# Switched-bias telegraph noise: the first correction to fast switching

## Model

A two-state Markov trap has occupation $n=0$ or $1$. The gate signal $g(t)$ is 1 for a fraction $d$ of each period $T$, and 0 otherwise. The capture and emission rates $c(t)$, $e(t)$ switch instantly between on and off values, and $\lambda(t)=c(t)+e(t)$. Without an argument, $c$, $e$, $\lambda$ denote duty averages; $\langle\cdot\rangle$ averages over a period.

The trap contributes the current $\Delta I\,g\,n$. Let $S_I$ be the one-sided, period-averaged spectrum of fluctuations about the periodic mean current, at $\omega=2\pi f$. The fast-switching result is

$$S_0=\frac{4d^2\Delta I^2\,ce}{\lambda(\lambda^2+\omega^2)}.$$

We drop the assumption $T\to0$ and keep order $T^2$, for $\lambda_{\rm on}T,\ \lambda_{\rm off}T,\ \omega T\ll1$.

## Where the assumption enters

The mean occupation obeys $\dot p=c(t)-\lambda(t)p$. Conditional means obey the same equation, so the covariance of $n(t)$ and $n(t+\tau)$ is $v(t)\exp[-\int_t^{t+\tau}\lambda(t')dt']$ for $\tau\ge0$, with $v=p(1-p)$. The Wiener–Khinchin theorem gives

$$S_I=4\Delta I^2\,\mathrm{Re}\langle gvy\rangle,\tag{1}$$

$$y(t)=\int_0^\infty g(t+\tau)\exp\Big[-i\omega\tau-\int_t^{t+\tau}\lambda(t')dt'\Big]d\tau .$$

Differentiation yields $-\dot y=g-[\lambda(t)+i\omega]y$.

Fast switching replaces $p$ and $y$ by the constants $p_0=c/\lambda$ and $d/z$, where $z=\lambda+i\omega$. With $v_0=p_0(1-p_0)=ce/\lambda^2$, (1) becomes $S_0$. The assumption thus discards the ripple of $p$ and $y$ within a period.

## Restoring the ripple

Define $\delta=\lambda_{\rm on}-\lambda_{\rm off}$, $b=c_{\rm on}-c_{\rm off}-\delta p_0$ and $z_{\rm off}=\lambda_{\rm off}+i\omega$. Both ripples satisfy

$$\dot x=-\zeta x+(g-d)(\beta-\delta x).\tag{2}$$

For $u=p-p_0$, $(\zeta,\beta)=(\lambda,b)$. For $w=y-d/z$, time is reversed and $(\zeta,\beta)=(z,z_{\rm off}/z)$.

Let $s$ be the zero-mean triangular wave with $\dot s=g-d$. Then

$$\sigma^2\equiv\langle s^2\rangle=\frac{d^2(1-d)^2T^2}{12},\qquad\langle gs^2\rangle=d\sigma^2 .$$

Averaging (2) gives $\zeta\langle x\rangle=-\delta\langle(g-d)x\rangle$. This fixes the integration constant, so to first order $u=bs$ and $w=-z_{\rm off}s/z$.

Multiplying (2) by $s$ and averaging by parts gives $\langle(g-d)x\rangle=\zeta\beta\sigma^2$ to second order. Hence $\langle gx\rangle=(\zeta-d\delta)\beta\sigma^2$, that is,

$$\langle gu\rangle=\lambda_{\rm off}b\sigma^2,\qquad\langle gw\rangle=z_{\rm off}^2\sigma^2/z .$$

Inserting $v=v_0+(1-2p_0)u-u^2$ gives

$$\langle gvy\rangle=\frac{d^2}{z}\left\{v_0+\sigma^2\left[\frac{v_0z_{\rm off}^2}{d^2}-b^2-\frac{i\omega(1-2p_0)b}{d}\right]\right\}.$$

The real part yields $S_I=S_0(1+\varepsilon)$, with

$$\boxed{\varepsilon=\sigma^2\left[\frac{\lambda_{\rm off}^2}{d^2}-\frac{b^2}{v_0}+\frac{\kappa\,\omega^2}{d^2}\right]},\qquad\kappa=\frac{2\lambda_{\rm off}}{\lambda}-1-\frac{d(1-2p_0)b}{\lambda v_0}.$$

There is no term linear in $T$. Since $S_0\propto\omega^{-2}$ for $\omega\gg\lambda$, the $\kappa$ term adds a frequency-independent contribution to that tail.

## Size in a cold silicon-on-insulator switch

Take a model fully depleted switch at $\Theta$ = 77 K, driven at $1/T$ = 10 MHz with $d$ = 0.5. Its trap has these assumed parameters:

- On: $c_{\rm on}$ = 1.0 × 10⁵ s⁻¹, with the level $E$ = 10 meV below the Fermi level and a degeneracy ratio of 1.
- Off: no capture, and $e_{\rm off}$ = 1.0 × 10⁶ s⁻¹.

Detailed balance gives $e_{\rm on}=c_{\rm on}\exp(-E/k_B\Theta)$ = 2.22 × 10⁴ s⁻¹. Then $\lambda T$ = 0.0561, $p_0$ = 0.0891 and $\kappa$ = 0.957.

The table compares $\varepsilon$ with (1) evaluated without expansion, using the exponential solutions for $p$ and $y$ in each phase, matched periodically.

| $f$ | $\varepsilon$ | $S_I/S_0-1$, unexpanded |
|---|---|---|
| 0 | 1.88 × 10⁻⁴ | 1.88 × 10⁻⁴ |
| 100 kHz | 2.67 × 10⁻⁴ | 2.67 × 10⁻⁴ |
| 1 MHz | 0.00806 | 0.00831 |

For this model trap, $S_0$ at $f=0$ lies 15.3 dB below the constant-on value $4\Delta I^2c_{\rm on}e_{\rm on}/\lambda_{\rm on}^3$. The finite period takes only 8.2 × 10⁻⁴ dB from that reduction. The correction $\varepsilon$ grows with frequency and stays below 1% up to 1 MHz.

The plot below shows $\varepsilon$ and the unexpanded $S_I/S_0-1$ against frequency for the same trap, at $1/T$ = 10 MHz and $d$ = 0.5. Both stay near 1.88 × 10⁻⁴ at low frequency and rise as $f^2$ once the $\kappa$ term dominates, above about 150 kHz. The curves agree closely for $\omega T\ll1$ and separate around $\omega T=1$, or $f$ = 1.6 MHz, beyond which the expansion increasingly underestimates the correction.

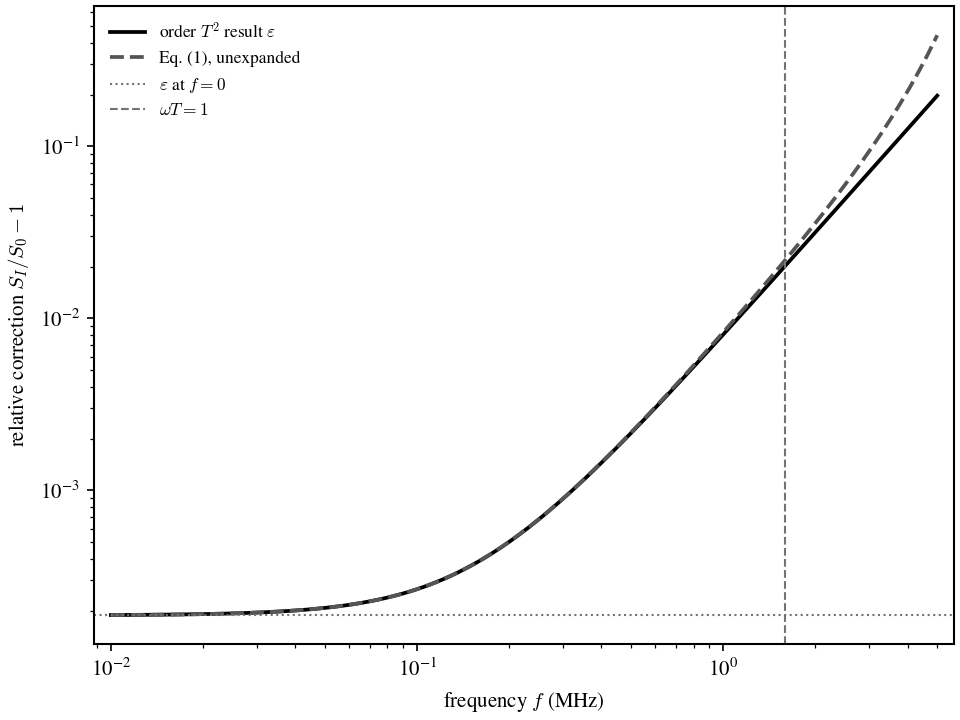

